Anti-Bragg intensity for 1.3 monolayers of Cu on Cu(001): a ten-site model

Student: For layer-by-layer growth the anti-Bragg intensity is (1 − 2θ)² times that of the bare crystal. I put in 1.3 monolayers and get 2.56. Does the deposit make the surface reflect more than the bare crystal?

Lecturer: No. The θ in that formula is the filling of the layer now growing, while 1.3 is the total deposit Θ. In perfect layer-by-layer growth one layer is complete and the next has filling 0.3, so the ratio is 0.16. A small model shows why.

Student: How small?

Lecturer: Ten sites per layer. Written as a fraction in lowest terms, Θ is 13/10, so ten is the smallest number of sites that gives a whole number of atoms. I take a cell of 2 × 5 sites on the square Cu(001) net and repeat it sideways. Layer 0 is the top of the flat substrate, layers −1, −2, … lie below it, and layers 1, 2, … are the deposit. The coverage θₙ is the number of atoms in layer n of the cell, divided by ten.

Student: And what do you assume about the X-rays?

Lecturer: Each photon scatters once. All atoms have the same scattering amplitude f, thermal factor included, and all layers have the same spacing d, which is half the cubic lattice parameter. The detector accepts the specular beam alone, so the momentum transfer q is normal to the surface. An atom at height z contributes f exp(iqz). With z = nd, the phase step per layer is φ = qd. Bragg peaks lie at φ = 0 and φ = 2π, and the anti-Bragg point is φ = π, halfway between them.

Student: But a Cu atom on this face sits in a hollow between four atoms of the layer below. Your layers are shifted sideways, and you have ignored that.

Lecturer: The phase is the scalar product of momentum transfer and position. Since q has no sideways component, a sideways shift leaves the phase unchanged. Layer n therefore contributes 10 f θₙ exp(inφ) per cell, wherever in the layer its atoms sit.

Student: Then the substrate at φ = π gives 1 − 1 + 1 − 1 + …, which has no sum.

Lecturer: Let absorption reduce the amplitude by a factor exp(−ε) for each layer further down, with ε > 0. In units of 10 f, the substrate then gives a convergent geometric series:

1 + exp(−ε − iφ) + exp(−2ε − 2iφ) + … = 1/[1 − exp(−ε − iφ)].

Now let ε go to zero at a phase that is not a multiple of 2π. The bare crystal has amplitude

A₀ = 1/[1 − exp(−iφ)].

At φ = π this is 1/2. On the same scale, deposit layer n carries a factor exp(nε), which goes to 1 because the deposit has finitely many layers.

Student: So the whole crystal scatters like half a layer?

Lecturer: At the anti-Bragg point, yes. That half produces the factors of 2 in the result. Add the deposit and divide by A₀:

r = A/A₀ = 1 + [1 − exp(−iφ)] × [θ₁ exp(iφ) + θ₂ exp(2iφ) + θ₃ exp(3iφ) + …].

At φ = π the first bracket is 2 and exp(inφ) = (−1)ⁿ. Hence

r = 1 − 2θ₁ + 2θ₂ − 2θ₃ + …, and I/I₀ = r².

Here I₀ is the intensity of the bare crystal at the same φ and the same incident flux.

Student: Show me with atoms. Thirteen of them can be stacked in many ways.

Lecturer: I choose four arrangements of the thirteen atoms. The numbers are the atoms in layers 1, 2 and 3.

A: 10, 3, 0
B: 9, 4, 0
C: 8, 5, 0
D: 8, 4, 1

Student: C looks impossible. Two vacancies in layer 1 spoil the hollows around them, and you still want five atoms on top.

Lecturer: Count by rows. The cell has five rows of two sites. In C, I empty one whole row of layer 1, so four neighbouring rows stay full. A hollow needs its four atoms, which here means two neighbouring full rows. Four full rows have three rows of hollows between them, hence six supported sites, and five atoms fit.

Student: And the others?

Lecturer: In A, layer 1 is full and every hollow is supported. In B, the one vacancy removes four hollows and leaves six for four atoms. In D, layer 1 is as in C. Four atoms fill two neighbouring rows of layer 2, and the last atom sits in a hollow between those rows. All four arrangements are supported.

Student: Then the arithmetic.

Lecturer: Put the coverages into the alternating sum.

A: r = 1 − 2(1.0) + 2(0.3) = -0.4, so I/I₀ = 0.16
B: r = 1 − 2(0.9) + 2(0.4) = 0, so I/I₀ = 0
C: r = 1 − 2(0.8) + 2(0.5) = 0.4, so I/I₀ = 0.16
D: r = 1 − 2(0.8) + 2(0.4) − 2(0.1) = 0, so I/I₀ = 0

Student: In D a single atom sits in layer 3. Surely I can drop it.

Lecturer: Then r would be 0.2 and the intensity ratio 0.040 instead of zero. The third term is needed to cancel the rest.

Student: Fine. But A is one case. How do you get from it to the layer-by-layer formula for any deposit?

Lecturer: Let N layers be complete and let the next have filling x, with x between 0 and 1. The complete layers turn the leading 1 into (−1)ᴺ, because each one changes the sum by 2 with alternating sign. The growing layer adds 2(−1)ᴺ⁺¹ x. Together,

r = (−1)ᴺ (1 − 2x), and I/I₀ = (1 − 2x)².

Arrangement A has N = 1 and x = 0.3. The sign of r differs from that of the first layer at the same filling, but the square removes it. Writing Θ for x is correct during the first layer, where N = 0 and the two are equal.

Student: You have shown that my 2.56 came from the wrong θ. Could some other arrangement still reach it?

Lecturer: No, and the reason is a count. Each atom in layer n + 1 rests on four atoms of layer n, and each atom of layer n borders four hollows. So layer n + 1 cannot hold more atoms than layer n. Define pₙ = θₙ − θₙ₊₁, with θ₀ = 1. These differences are not negative, and they add up to θ₀ = 1. Regrouping the terms of r gives

r = p₀ + p₁ exp(iφ) + p₂ exp(2iφ) + ….

This is a weighted mean of numbers of modulus 1, so |r| ≤ 1. The intensity ratio of a supported deposit cannot exceed 1.

Student: Then I can use it as a growth monitor. I know the deposit is 1.3 monolayers, I measure 0.16, and I conclude that growth was layer by layer.

Lecturer: Arrangement C gives the same reading. Suppose two layers are open and write g = θ₁ − θ₂. Then r = 1 − 2g, and a measured ratio J = I/I₀ leaves two solutions:

g = (1 + √J)/2 or g = (1 − √J)/2.

For J = 0.16 they are g = 0.7 and g = 0.3. Since θ₁ + θ₂ = Θ, the first layer has coverage θ₁ = (Θ + g)/2, which is 1.0 or 0.8. These are A and C.

Student: So the measurement cannot tell a complete first layer from one with a fifth of its atoms missing?

Lecturer: Not from this one intensity. The sign of r would tell them apart, and the square has lost it. A second phase helps. Halve q, so that φ = π/2, and take the bare crystal at that same φ as the new reference. The factor 1 − exp(−iφ) is now 1 + i, and the powers exp(inφ) for n = 1, 2, 3 are i, −1, −i. For up to three open layers,

I/I₀ = (1 − θ₁ − θ₂ + θ₃)² + (θ₁ − θ₂ − θ₃)².

Student: And with our atoms?

Lecturer: The ratios at φ = π/2 are:

A: 0.58
B: 0.34
C: 0.18
D: 0.10

A and C now differ, and so do B and D, which were both dark at the anti-Bragg point.

Student: You picked four arrangements that happen to separate. Is there a reason behind it?

Lecturer: For two open layers there is. With θ₃ = 0 the formula becomes (1 − Θ)² + g². Because g is not negative, this grows steadily with g. Once Θ is known, the reading fixes g, and with it both coverages. At the anti-Bragg point the ratio is (1 − 2g)², which takes the same value for g and 1 − g. That is the ambiguity between A and C.

At which of the two phases does one reading always fix g? The plot shows both intensity ratios for Θ = 1.3 and two open layers, from equal coverages at g = 0 to a complete first layer at g = 0.7. At φ = π, C and A lie at the same height on opposite sides of the minimum, while the curve for φ = π/2 only rises and so separates them.

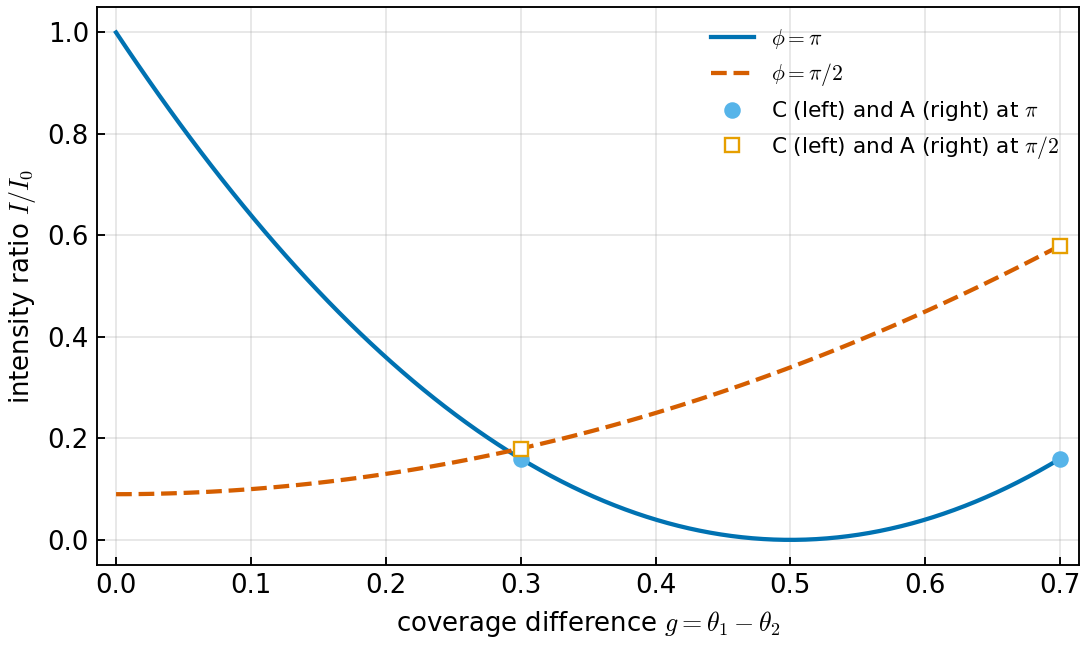

Student: Then what does the ten-site cell leave out of the general statement?

Lecturer: For the specular beam, nothing but the choice of coverages. The derivation used the number of atoms in each layer, not their places within it. A larger cell allows finer steps in θₙ, and more open layers add further terms with alternating signs. With single scattering, identical and equally spaced layers, a flat substrate and vanishing absorption, the result stays

I/I₀ = (1 − 2θ₁ + 2θ₂ − 2θ₃ + …)².

For 1.3 monolayers in perfect layer-by-layer growth it gives 0.16. If one atom in ten moves from the first layer up to the second, as in B, it gives zero.